# Corner loss when the edge crossings are interpolated

The mean loss of $h^2/8$ per convex corner assumes exact edge crossings. I drop that assumption and instead interpolate linearly between exact signed distances at the grid nodes.

**Setup.** The resist line has a square cross-section aligned with a grid of spacing $h$ = 2 nm. I assume a side of $w$ = 20 nm and a grid origin uniformly random in both directions. The distance $\phi$ is negative in the resist. Near one corner I put the origin at the inside node of the corner cell, so the resist fills $x\le a$, $y\le b$, with $a=uh$, $b=vh$ and $u,v$ independent and uniform on $(0,1)$.

**Where the assumption enters.** Exact crossings lie at $(a,0)$ and $(0,b)$. The segment between them keeps a triangle of area $ab/2$ out of the rectangle $ab$, so the loss is $ab/2$. Since $\langle u\rangle=\langle v\rangle=1/2$, its mean is $h^2/8$.

**What interpolation does.** The inside node sees the nearer of the two faces:

$$\phi(0,0)=-\min(a,b),\qquad \phi(h,0)=h-a,\qquad \phi(0,h)=h-b .$$

I take $b<a$. On the vertical edge the node values are $-b$ and $h-b$, so the crossing stays at $b$. On the horizontal edge they are $-b$ and $h-a$, which puts the crossing at $x=\xi h$ with

$$\xi=\frac{v}{1-u+v},\qquad u-\xi=\frac{(1-u)(u-v)}{1-u+v}>0 .$$

The crossing moves into the resist, and two cells lose area:

- The corner cell keeps $\xi v h^2/2$ instead of $uvh^2/2$, an extra loss of $(u-\xi)v\,h^2/2$.
- The cell below shares the displaced crossing. Its lower crossing is still at $a$, because the node $(0,-h)$ has $\phi=-a$. It loses a triangle of area $(u-\xi)h^2/2$.

The extra loss is therefore

$$\Delta A=\frac{h^2}{2}(u-\xi)(1+v)\qquad (v<u).$$

Interpolated crossings lose more area than exact ones, except at $u=v$ and $u=1$, where the two losses agree. The plot shows both losses per corner, in units of $h^2$, against $u$ at fixed $v$ = 0.3; for $u<v$ the extra loss follows by exchanging the axes.

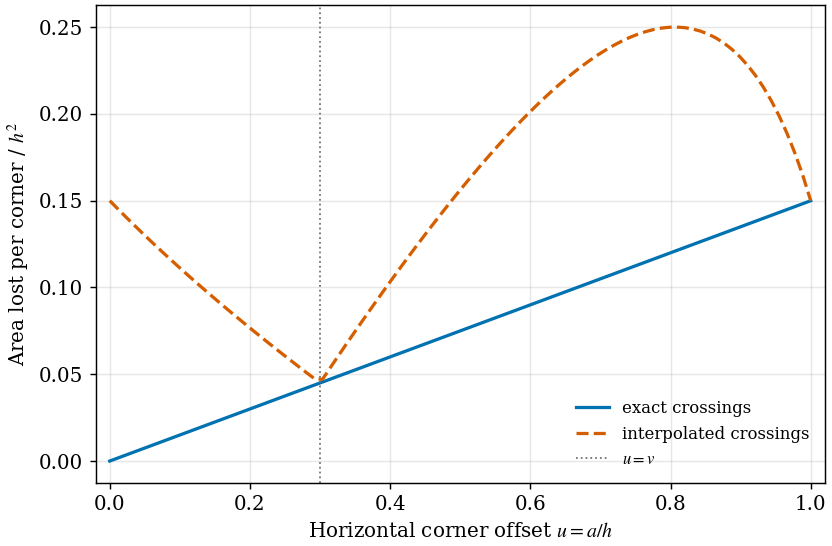

**Averaging.** The case $a<b$ follows by exchanging the axes, so I double the integral over $v<u$. With $\int_v^1\xi\,du=-v\ln v$,

$$\frac{\langle\Delta A\rangle}{h^2}=\int_0^1(1+v)\left[\frac{1-v^2}{2}+v\ln v\right]dv=\frac{11}{24}-\frac{13}{36}=\frac{7}{72}.$$

Of this, $1/72$ comes from the corner cell and $1/12$ from its neighbour. Counting the corner cell alone would miss most of the correction. The total mean loss is

$$\langle A_\text{loss}\rangle=\left(\frac18+\frac{7}{72}\right)h^2=\frac{2}{9}h^2 .$$

**Size for the resist line.** Because $w>3h$, the affected cells of different corners do not overlap and the other faces do not alter the distances used above. Each corner has uniform offsets, so the four means add even though the offsets are correlated.

| Mean area lost | Per corner (nm²) | Four corners (nm²) |
|---|---|---|
| Exact crossings | 0.500 | 2 |
| Correction | 0.389 | 1.56 |
| Interpolated crossings | 0.889 | 3.56 |

The correction is 77.8 % of the original estimate. For the assumed side, the total mean loss rises from 0.500 % to 0.889 % of the cross-section. I therefore use $h^2/8$ for exact crossings and $2h^2/9$ for crossings interpolated from exact signed distances.